\section*{Rabi oscillations of a dot spin in a frozen nuclear field}

\subsection*{The problem}

\textbf{Lecturer.} One electron is confined in a model GaAs dot whose $g$ factor has the assumed magnitude $|g|=0.4$. A static field $B_0=2$~T points along $z$. From $t=0$ an effective field $B_{\mathrm{ac}}\cos\omega t$ with $B_{\mathrm{ac}}=40$~mT acts along $x$, resonant with the Zeeman splitting in $B_0$. The nuclei add a field $B_N$ along $z$. This field is frozen: it is constant during one run and is drawn anew for each run from a Gaussian distribution with zero mean and the assumed rms value $\sigma_B=2$~mT.

Each run starts in the lower Zeeman level and ends with an error-free measurement of the level. The model has no relaxation, and we adopt the rotating-wave approximation. All numerical results belong to this model.

\begin{enumerate}
\item[(a)] Derive the spin-flip probability, averaged over runs, for an rms detuning much smaller than the Rabi frequency. Find its envelope and phase shift, and bound the error.
\item[(b)] Find the time at which the envelope has halved, and compare it with the corresponding time for an undriven spin.
\item[(c)] Evaluate the probability after pulses lasting $n+\tfrac14$ Rabi periods, for $n=4$, $16$, $64$ and $256$.
\item[(d)] Find the decay law and the phase shift at long times.
\end{enumerate}

\subsection*{A single run}

\textbf{Student.} You gave the magnitude of $g$ without its sign. Don't I need the sign to write the Hamiltonian?

\textbf{Lecturer.} Reversing that sign is undone by a spin rotation through $\pi$ about $y$, which reverses the Pauli matrices $\sigma_x$ and $\sigma_z$. We may therefore let $\sigma_z=+1$ denote the upper level. With $\gamma=|g|\mu_B/\hbar$,
\begin{equation}
H=\frac{\hbar\gamma}{2}\left[(B_0+B_N)\,\sigma_z+B_{\mathrm{ac}}\cos(\omega t)\,\sigma_x\right],
\qquad \omega=\gamma B_0 .
\end{equation}
Write the state as $U=\exp(-i\omega t\sigma_z/2)$ acting on a state in the rotating frame. The Hamiltonian in that frame is $U^\dagger HU-\hbar\omega\sigma_z/2$, so $B_0$ cancels, and the drive contains
\begin{equation}
\cos(\omega t)\,U^\dagger\sigma_xU=\tfrac12\sigma_x+\tfrac12\left(\sigma_x\cos2\omega t-\sigma_y\sin2\omega t\right).
\end{equation}
The rotating-wave approximation drops the terms at $2\omega$ and leaves
\begin{equation}
H_R=\frac{\hbar}{2}\left(\delta\,\sigma_z+W\sigma_x\right),
\qquad \delta=\gamma B_N,\qquad W=\frac{\gamma B_{\mathrm{ac}}}{2}.
\end{equation}
The detuning $\delta$, its rms value $s=\gamma\sigma_B$ and the Rabi frequency $W$ are angular frequencies. Our data give $\gamma=35.2\ \mathrm{ns^{-1}\,T^{-1}}$ and $\omega/2\pi=11.2$~GHz, and
\begin{equation}
\begin{aligned}
s&=\gamma\times2\ \mathrm{mT}=0.0704\ \mathrm{ns^{-1}},\\
W&=\tfrac12\gamma\times40\ \mathrm{mT}=0.704\ \mathrm{ns^{-1}}.
\end{aligned}
\end{equation}
The Rabi period is $T_R=2\pi/W=8.93$~ns, and our small parameter is $\epsilon=s^2/W^2=0.010$.

\textbf{Student.} But $H_R$ is constant during a run. How can a constant Hamiltonian make a two-level oscillation decay?

\textbf{Lecturer.} Within a run it does not. Since $(\delta\sigma_z+W\sigma_x)^2=\Omega^2$ with $\Omega=\sqrt{W^2+\delta^2}$, the propagator is
\begin{equation}
e^{-iH_Rt/\hbar}=\cos\frac{\Omega t}{2}-i\,\frac{\delta\sigma_z+W\sigma_x}{\Omega}\,\sin\frac{\Omega t}{2}.
\end{equation}
The squared modulus of its off-diagonal element is the flip probability, $(W^2/\Omega^2)\sin^2(\Omega t/2)$, which is undamped. The decay arises when we average runs with different $\Omega$:
\begin{equation}\label{eq:average}
P(t)=\frac12\int_{-\infty}^{\infty}\rho(\delta)\,\frac{W^2}{\Omega^2}\,(1-\cos\Omega t)\,d\delta,
\qquad
\rho(\delta)=\frac{e^{-\delta^2/2s^2}}{\sqrt{2\pi}\,s}.
\end{equation}

\subsection*{(a) Envelope and phase}

\textbf{Student.} Then I expect a Gaussian decay, because the Fourier transform of a Gaussian is a Gaussian.

\textbf{Lecturer.} That argument holds for the undriven spin. A superposition of the two levels then acquires the phase $\delta t$, which is linear in $\delta$, and the averaged coherence is
\begin{equation}\label{eq:free}
\int_{-\infty}^{\infty}\rho(\delta)\,e^{i\delta t}\,d\delta=e^{-s^2t^2/2}.
\end{equation}
Under the drive, the detuning adds to $W$ in quadrature. For $s\ll W$ replace the weight $W^2/\Omega^2$ by $1$ and $\Omega$ by $W+\delta^2/2W$, and call the resulting probability $P_0$. The phase is now quadratic in $\delta$, and the average we need is
\begin{equation}\label{eq:gauss}
\int_{-\infty}^{\infty}\rho(\delta)\,e^{i\delta^2t/2W}\,d\delta
=\int_{-\infty}^{\infty}\frac{e^{-(1-i\tau)\delta^2/2s^2}}{\sqrt{2\pi}\,s}\,d\delta
=\frac{1}{\sqrt{1-i\tau}},
\qquad \tau=\frac{s^2t}{W}.
\end{equation}
The Gaussian integral converges because $1-i\tau$ has a positive real part, and the root is the principal one. Write $1-i\tau=\sqrt{1+\tau^2}\,e^{-i\arctan\tau}$, multiply Eq.~\eqref{eq:gauss} by $e^{iWt}$ and take the real part. This gives
\begin{equation}\label{eq:result}
P_0(t)=\frac12-\frac12A\cos(Wt+\varphi),
\end{equation}
with
\begin{equation}\label{eq:envelope}
A=\left[1+\left(\frac{s^2t}{W}\right)^2\right]^{-1/4},
\qquad
\varphi=\frac12\arctan\frac{s^2t}{W}.
\end{equation}
In this convention a positive $\varphi$ is a phase advance.

\textbf{Student.} Positive and negative detunings are equally likely. Shouldn't their phase shifts cancel?

\textbf{Lecturer.} The frequency $\Omega$ is even in $\delta$, and either sign raises it above $W$. Runs with $\delta$ and $-\delta$ are ahead by the same angle, so their contributions add.

\textbf{Student.} I still distrust the expansion. You dropped terms from $\Omega$ and then multiplied by $t$. However small they are, the phase error they cause grows without limit.

\textbf{Lecturer.} For a single run it does, so we need a bound on the average. Go back to Eq.~\eqref{eq:average} and use the frequency itself as the variable. Define $v\ge0$ by $\Omega=W(1+\epsilon v)$. Then, for $\delta>0$,
\begin{equation}
\Omega t=Wt+v\tau,\qquad
\delta=s\sqrt{2v+\epsilon v^2},\qquad
d\delta=\frac{s\,(1+\epsilon v)\,dv}{\sqrt{2v+\epsilon v^2}}.
\end{equation}
Negative detunings supply a factor $2$, and the weight is $W^2/\Omega^2=(1+\epsilon v)^{-2}$. With nothing expanded, the average becomes
\begin{equation}\label{eq:vform}
P(t)=\frac12\int_0^\infty w(v)\,h(v)\,\bigl[1-\cos(Wt+v\tau)\bigr]\,dv,
\end{equation}
where
\begin{equation}
w(v)=\frac{e^{-v}}{\sqrt{\pi v}},\qquad
h(v)=\frac{e^{-\epsilon v^2/2}}{(1+\epsilon v)\sqrt{1+\epsilon v/2}}.
\end{equation}
Euler's gamma integral gives $\int_0^\infty w\,e^{iv\tau}dv=(1-i\tau)^{-1/2}$, the same function as in Eq.~\eqref{eq:gauss}. Thus $P_0$ is Eq.~\eqref{eq:vform} with $h$ replaced by $1$.

\textbf{Student.} So the error has moved out of the phase and into a factor that does not depend on time. How large is it?

\textbf{Lecturer.} Subtract the two integrals. We have $0<h\le1$, and the square bracket lies between $0$ and $2$. The difference $P_0-P$ therefore lies between $0$ and $\int_0^\infty w\,(1-h)\,dv$. Now $w$ integrates to $1$, while $wh$ integrates to the mean weight
\begin{equation}
C=\int_{-\infty}^{\infty}\rho(\delta)\,\frac{W^2}{W^2+\delta^2}\,d\delta .
\end{equation}
The quantity $1-C$ is the mean of $\delta^2/(W^2+\delta^2)$, which cannot exceed the mean of $\delta^2/W^2$. Hence, for every $t\ge0$,
\begin{equation}\label{eq:bound}
0\le P_0(t)-P(t)\le1-C\le\frac{s^2}{W^2}.
\end{equation}
For our dot, numerical integration gives $1-C=0.0097$, against $\epsilon=0.0100$.

\subsection*{(b) The decay time}

\textbf{Lecturer.} Both $A$ and $\varphi$ depend on time through $\tau=t/t_c$, where
\begin{equation}
t_c=\frac{W}{s^2}
=\frac{0.704\ \mathrm{ns^{-1}}}{(0.0704\ \mathrm{ns^{-1}})^2}
=142\ \mathrm{ns}.
\end{equation}
The condition $A=\tfrac12$ means $1+\tau^2=16$, so
\begin{equation}
t_{1/2}=\sqrt{15}\,t_c=551\ \mathrm{ns},
\end{equation}
or $61.6$ Rabi periods. By Eq.~\eqref{eq:free}, the undriven coherence halves at $\sqrt{2\ln2}/s=16.7$~ns. The driven oscillation takes $32.9$ times as long to halve.

\textbf{Student.} The nuclear field is the same in both cases. Why should driving harder slow the decay?

\textbf{Lecturer.} A detuning $s$ changes the free precession frequency by $s$, but to leading order it changes $\Omega$ by $s^2/2W$. That change shrinks as $W$ grows. Doubling the drive doubles $t_{1/2}$ and halves $T_R$, so four times as many oscillations fit into $t_{1/2}$.

\textbf{Student.} Then I could quote $t_{1/2}$ and describe the envelope by an exponential.

\textbf{Lecturer.} Test that at $4t_{1/2}$. An exponential with the same halving time has fallen to $1/16$ there. Equation~\eqref{eq:envelope}, with $\tau=4\sqrt{15}$, gives $A=0.254$, which is more than four times as much.

The driven envelope $A$ is still close to $1$ when the undriven coherence has vanished, and beyond $t_{1/2}=551$~ns it keeps a long tail that the exponential with the same halving time misses. The figure shows all three on a logarithmic time axis, for $\sigma_B=2$~mT and, in the driven case, $B_{\mathrm{ac}}=40$~mT.

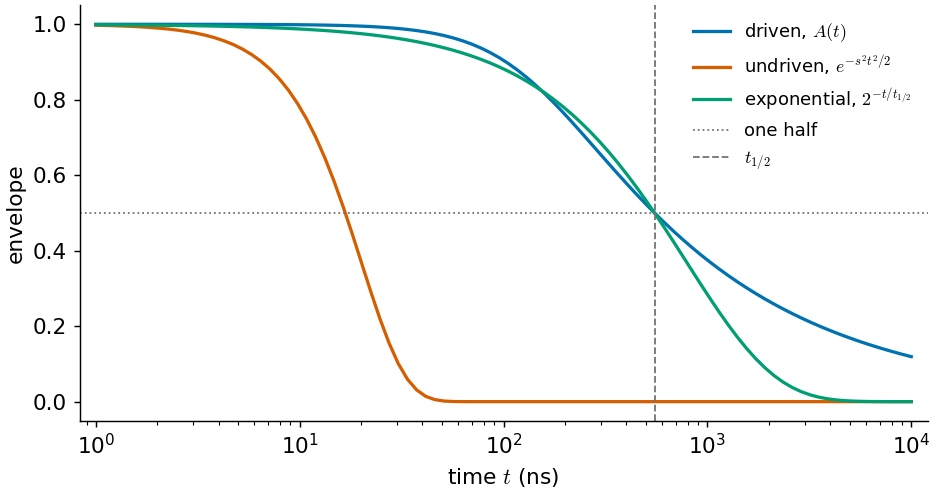

\subsection*{(c) Pulses that reveal the phase}

\textbf{Student.} How would I tell that there is a phase shift as well as a loss of amplitude, when all I record is a probability?

\textbf{Lecturer.} The pulse lengths in the problem reveal the phase shift. At $t=(n+\tfrac14)T_R$ we have $\cos Wt=0$, so without a phase shift Eq.~\eqref{eq:result} would give $\tfrac12$ whatever the envelope. With the shift, $\cos(Wt+\varphi)=-\sin\varphi$, and
\begin{equation}\label{eq:pulse}
P_0=\frac12+\frac12A\sin\varphi .
\end{equation}
For $n=16$ the pulse lasts $145$~ns, so
\begin{equation}
\tau=\frac{145\ \mathrm{ns}}{142\ \mathrm{ns}}=1.02,\qquad
A=0.836,\qquad \varphi=0.398\ \mathrm{rad},
\end{equation}
and $P_0=0.6621$. The table lists all four pulses. Its last column is the numerical integral of Eq.~\eqref{eq:average}, with no expansion in $\delta$.

\begin{center}
\begin{tabular}{rrrrrrr}
\hline
$n$ & $t$ (ns) & $\tau$ & $A$ & $\varphi$ (rad) & $P_0$ & $P$\\
\hline
4 & 38.0 & 0.267 & 0.983 & 0.130 & 0.5639 & 0.5570\\
16 & 145.1 & 1.02 & 0.836 & 0.398 & 0.6621 & 0.6548\\
64 & 573.8 & 4.04 & 0.490 & 0.664 & 0.6511 & 0.6459\\
256 & 2288.6 & 16.1 & 0.249 & 0.754 & 0.5853 & 0.5804\\
\hline
\end{tabular}
\end{center}

In each row $P$ lies below $P_0$ by less than $1-C$, as Eq.~\eqref{eq:bound} requires. In each row it also exceeds $\tfrac12$ by more than $\epsilon$, so the effect of the phase shift is larger than the error bound.

\textbf{Student.} A slightly miscalibrated Rabi frequency would also move $P$ away from $\tfrac12$. Isn't your phase just a frequency shift?

\textbf{Lecturer.} Differentiate it:
\begin{equation}
\frac{d\varphi}{dt}=\frac{s^2}{2W}\,\frac{1}{1+\tau^2}.
\end{equation}
For $t\ll t_c$ it does act as a shift of the angular frequency by $s^2/2W$, which after division by $2\pi$ is $0.560$~MHz. For $t\gg t_c$ the derivative tends to zero, and the frequency returns to $W$. A calibration error would accumulate phase without limit, whereas $\varphi$ stays below $\pi/4$.

\subsection*{(d) Long times}

\textbf{Lecturer.} For $\tau\gg1$, Eq.~\eqref{eq:envelope} gives
\begin{equation}\label{eq:tail}
A\simeq\sqrt{\frac{W}{s^2t}}=\sqrt{\frac{142\ \mathrm{ns}}{t}},
\qquad
\varphi\to\frac{\pi}{4}=0.785\ \mathrm{rad}.
\end{equation}
The crossings of $P_0$ through $\tfrac12$ come earlier than those of a run with $\delta=0$ by $\varphi/W$. This advance tends to $T_R/8=1.12$~ns.

\textbf{Student.} Your bound allows an absolute error $\epsilon$, and $A$ eventually falls below $\epsilon$. At that point the bound says nothing about the oscillation. Why should I believe the limit?

\textbf{Lecturer.} That takes a separate argument. We use the endpoint theorem for Fourier integrals: if $f$ is smooth for $v\ge0$ and decays rapidly together with its derivatives, then as $\tau\to\infty$
\begin{equation}
\int_0^\infty\frac{f(v)}{\sqrt{\pi v}}\,e^{iv\tau}\,dv
=\frac{f(0)\,e^{i\pi/4}}{\sqrt{\tau}}+O(\tau^{-3/2}).
\end{equation}
In Eq.~\eqref{eq:vform} the function is $f=e^{-v}h(v)$. It meets these conditions, and $f(0)=1$ for any $\epsilon$. The unexpanded average therefore obeys
\begin{equation}\label{eq:asymptote}
P(t)=\frac{C}{2}-\frac12\sqrt{\frac{W}{s^2t}}\,\cos\left(Wt+\frac{\pi}{4}\right)+O(t^{-3/2}).
\end{equation}
The amplitude and phase are those of Eq.~\eqref{eq:tail}. The centre of the oscillation is $C/2=0.4951$ in place of $\tfrac12$.

\textbf{Student.} Then neither the exponent nor the angle depends on the size of the nuclear field. What fixes them?

\textbf{Lecturer.} The quadratic minimum of $\Omega$ at $\delta=0$ fixes both. It makes the density of Rabi frequencies diverge as $(\Omega-W)^{-1/2}$, which is the factor $v^{-1/2}$ in $w$. The Fourier transform of that edge is proportional to $(-i\tau)^{-1/2}$, with modulus $\tau^{-1/2}$ and argument $\pi/4$. The nuclear field enters the tail through the prefactor $\sqrt{t_c}$.

\textbf{Student.} So which results need $s\ll W$?

\textbf{Lecturer.} All of them rest on a zero-mean Gaussian detuning that is frozen during each run, a resonant drive in the rotating-wave approximation, and the absence of relaxation. Under these premises the $t^{-1/2}$ decay and the shift $\pi/4$ of Eq.~\eqref{eq:asymptote} hold as $t\to\infty$ for any fixed $s/W>0$. The further condition $s\ll W$ makes Eqs.~\eqref{eq:result} and \eqref{eq:envelope} describe the whole curve from $t=0$ onward, with an absolute error in the probability of at most $s^2/W^2$, which is $0.010$ for this dot.